# Overlap of cell functions: the middle of the zone and its edge

The overlap plots for the cosine lattice are done: one electron in $V(x)=-V_0\cos(2\pi x/a)$, a pure model, solved in plane waves. Each Bloch state is $e^{ikx}u_k(x)$, with $u_k$ repeating from cell to cell. $S_{11}$ is the one-cell overlap of the lowest-band $u$ at $k=0$ with the one at another wave number. Energies are in $E_R=\hbar^2\pi^2/(2ma^2)$, with $v=V_0/E_R$.

What caught my eye is in panel (a), at the far left and right. The two coloured curves change order there. The lattice that barely disturbs the overlap across most of the zone does the greater damage at the edge.

My guess is that the edge state is an equal mixture of two plane waves, however weak the lattice. The state at $k=0$ is mostly one wave, but a stronger lattice has already mixed some of the second into it. If so, the edge overlap should be

$$S_{11}\approx\frac{c_0+c_1}{\sqrt2},$$

where $c_0$ is the amplitude of the main wave at $k=0$ and $c_1$ that of each of its two nearest side waves.

- $v=0.1$: $c_0\approx1$ and $c_1\approx v/8=0.0125$, giving 0.716.
- $v=2$: $c_0=0.952$ and $c_1=0.217$, giving 0.827.

Now compare with the ends of the curves.

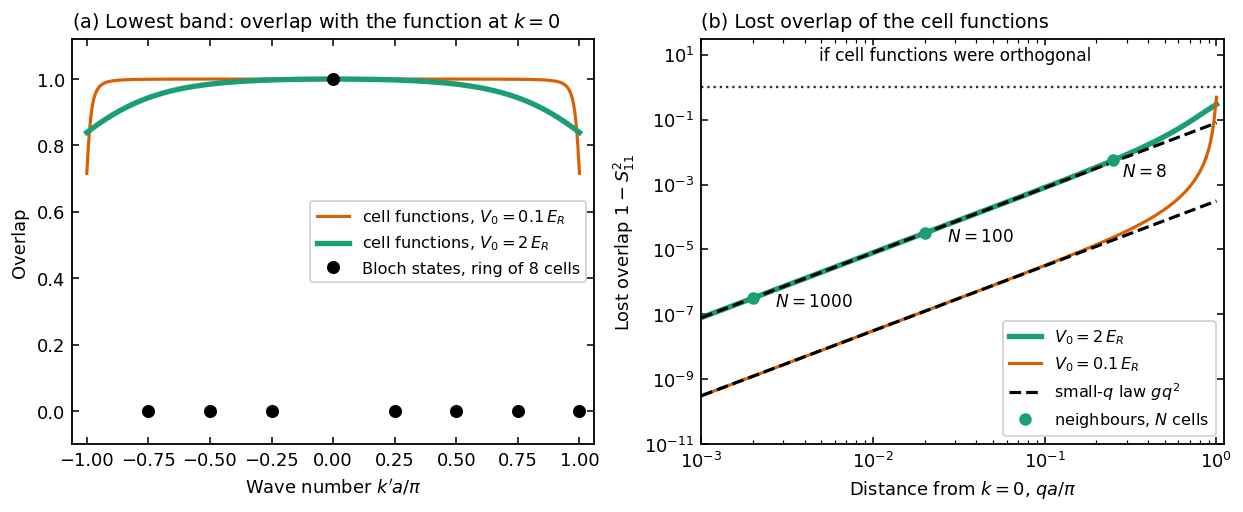

The orange end agrees as well as I can read it. The teal end sits slightly higher than my sum, as it should: at $v=2$ the edge state also contains waves further out, which I dropped, and they add to the overlap. So the reversal comes from the state at $k=0$: the stronger lattice has prepared it better for the edge.

**How wide is the edge region?** At a distance $\delta$ from the edge, in units of $\pi/a$, the two waves differ in energy by $4\delta\,E_R$. The lattice couples them with strength $v/2$, which opens a gap of about $v$. Strong mixing therefore needs $4\delta\lesssim v$, or

$$\delta\lesssim v/4 .$$

That is 0.025 for the weak lattice and 0.5 for the strong one. Panel (a) bears this out: one curve has a corner, the other a long shoulder. The crossing of the two lies inside the narrow strip.

**The middle of the zone.** Here panel (b) is the one to use. The lost overlap $1-S_{11}^2$ has a direct meaning: give the electron at $k=0$ a sudden momentum kick $\hbar q$, and this is the probability that it leaves the lowest band. Both curves start with slope 2, so write the loss as $\gamma\,(qa/\pi)^2$. First-order mixing gives

$$\gamma\approx 2\left(\frac v8\right)^2=\frac{v^2}{32}.$$

At the left border, $qa/\pi=10^{-3}$, this predicts $3.1\times10^{-10}$ for orange, which fits, and $1.25\times10^{-7}$ for teal, which is too high. The plotted separation is smaller than the factor of 400 that $v^2$ demands.

Can I recover the teal value? Keep the same mechanism, but use the actual side amplitude, 0.2166 instead of 0.25, and the actual distance to the second band, $4.37\,E_R$ instead of 4:

$$\gamma\approx0.125\left(\frac{0.2166}{0.25}\right)^2\left(\frac{4}{4.37}\right)^2=0.079 .$$

That puts the line where it is drawn. The strong lattice mixes less than first order claims and has a larger gap to mix across; together these remove over a third of the loss.

**Scale for kicks from $k=0$.** Take 1% as the limit of "negligible", halfway between the labels $10^{-1}$ and $10^{-3}$. Teal reaches it about a third of the way to the edge. Orange gets there only after its curve has turned steeply upward, so for the weak lattice almost the whole zone is safe.

**Scale for neighbouring states.** On a ring of $N$ cells the spacing is $qa/\pi=2/N$, so the loss falls as $1/N^2$. The teal markers show how little is lost, even for eight cells. Yet the black points in (a) are at zero for every other allowed state. The change in the cell function is far too small to produce that; the phases $e^{iqa}$ from cell to cell, summed around the ring, cancel completely.

**One more sum, because the markers all start at $k=0$.** What about neighbours right at the edge? In the two-wave picture the mixing angle there turns at a rate $2/v$ per unit of $ka/\pi$, so

$$\gamma_{\rm edge}\approx\frac{4}{v^2}.$$

For $v=0.1$ that is 400, against $3.1\times10^{-4}$ at the centre: a factor of about a million within one band. With $N=1000$, the loss between neighbours is about $1.6\times10^{-3}$ at the edge and $1.2\times10^{-9}$ at the centre.

So weakening the lattice calms the centre as $v^2$ and sharpens the edge as $1/v^2$. For a $k$ grid in a weak lattice, the spacing has to be set against $v/4$, the width of that corner in (a).